Working notes: the most efficient plating current from three pairs of readings

I treat a model tin methanesulfonate bath in which metal deposition and hydrogen evolution are the two cathodic reactions. The cathodic polarisation u and all current densities count as positive, and ln is the natural logarithm. The model, with constant positive parameters and a > b, is

1/i_M = 1/i_L + exp(−a u)/i_M0
i_H = i_H0 exp(b u)

I want the five parameters and the metal current density J at which the efficiency η = i_M/(i_M + i_H) peaks.

DATA

I made these readings for the exercise and rounded them as data are. They belong to u = Δ, 2Δ, 3Δ with Δ = 50 mV. Partial current densities are in mA/cm².

metal: m₁ = 10.8, m₂ = 29.3, m₃ = 38.1
hydrogen: h₁ = 0.544, h₂ = 1.48, h₃ = 4.02

Each reading has an independent relative standard error s = 1 %. I take u as exact.

INVERSION

Let y_k = 1/m_k, D₁ = y₁ − y₂, D₂ = y₂ − y₃. The differences remove 1/i_L, and their ratio removes i_M0:

q = D₁/D₂ = exp(aΔ)

Hence
a = ln q / Δ
1/i_L = y₃ − D₂/(q − 1)
i_M0 = (q − 1)/(q² D₁)

The outer hydrogen readings give
b = ln(h₃/h₁)/(2Δ)
i_H0 = h₁ √(h₁/h₃)

The middle one is a check: the model requires h₂ = √(h₁h₃). The mismatch is 0.08 %, below its standard error s√(3/2).

PEAK

η rises and falls with i_M/i_H, so I differentiate the logarithm of that ratio:

d ln(i_M/i_H)/du = a(1 − i_M/i_L) − b

As i_M climbs from 0 towards i_L, this falls from a − b > 0 towards −b < 0. Its single zero is the maximum:

J = (1 − p) i_L, with p = b/a

Neither exchange current density enters J.

ERRORS

To first order, let ε_k = δm_k/m_k and θ_k = δh_k/h_k. Then δy_k = −y_k ε_k, and

δ ln q = −(y₁/D₁) ε₁ + y₂(1/D₁ + 1/D₂) ε₂ − (y₃/D₂) ε₃
δ ln i_L = i_L (y₁ε₁ − 2q y₂ε₂ + q² y₃ε₃)/(q − 1)²
δ ln i_M0 = [(2 − q)/(q − 1)] δ ln q + (y₁ε₁ − y₂ε₂)/D₁
δ ln a = δ ln q / ln q
δ ln b = (θ₃ − θ₁)/ln(h₃/h₁)
δ ln i_H0 = (3θ₁ − θ₃)/2

For the peak,

δ ln J = δ ln i_L + [p/(1 − p)] (δ ln a − δ ln b)

I collect the coefficient of each ε_k and θ_k first, since i_L and a share the metal readings. The root of the summed squares, times s, is the relative standard error.

RESULTS (± one standard error)

a = 40.1 ± 1.2 V⁻¹
b = 20.0 ± 0.1 V⁻¹
a/b = 2.00 ± 0.06
i_L = 40.0 ± 0.6 mA/cm²
i_M0 = 2.00 ± 0.12 mA/cm²
i_H0 = 0.200 ± 0.003 mA/cm²
J = 20.0 ± 0.4 mA/cm²

The reading m₂ supplies 78 % of the variance of J, so I would repeat that one first. A common scale error in u would leave J unchanged, because Δ cancels in p and is absent from i_L.

J is the metal share of the current. At the peak i_M0 exp(a u) = J/p, so i_H = i_H0 [J/(p i_M0)]^p = 0.895 mA/cm². The total to set is therefore 20.9 mA/cm², with η = 95.7 %.

Efficiency η is plotted against the metal current density i_M, with the five parameters fixed at the values under RESULTS; the points are the three pairs of readings. The maximum at J is broad: the first two pairs, on either side of it, still give 95.2 % and 95.2 %. Towards i_L the curve falls ever more steeply, and the third pair is already down to 90.5 %.

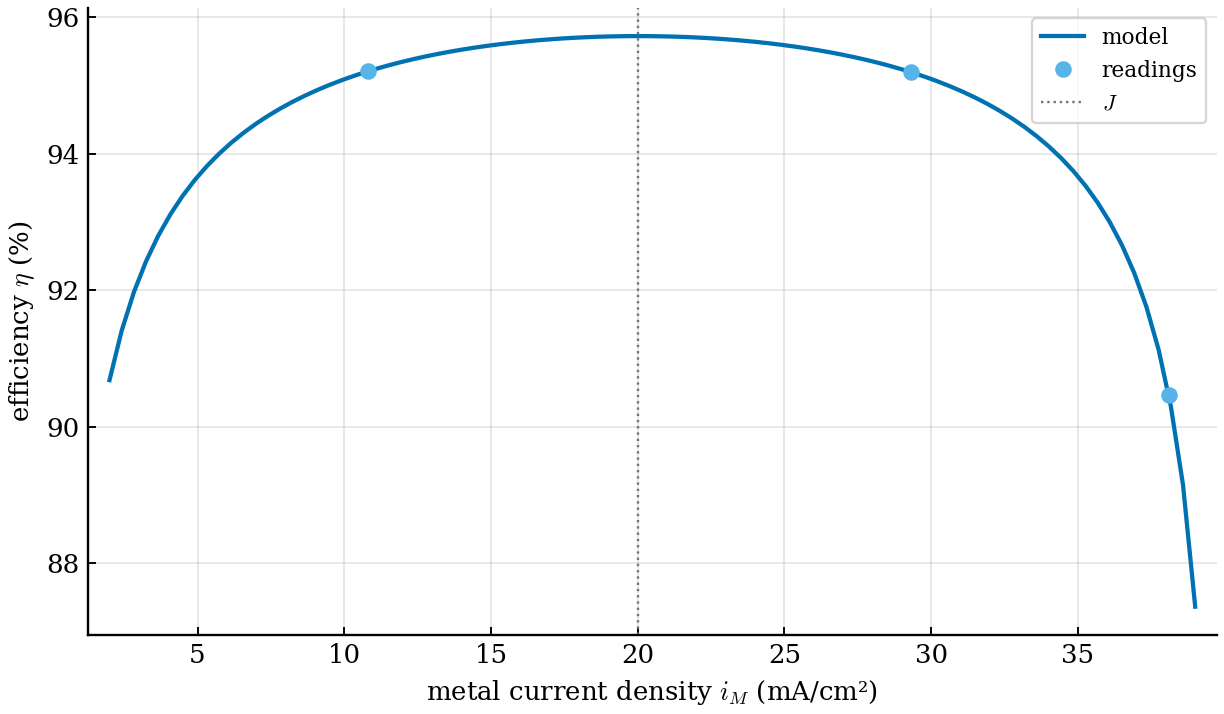

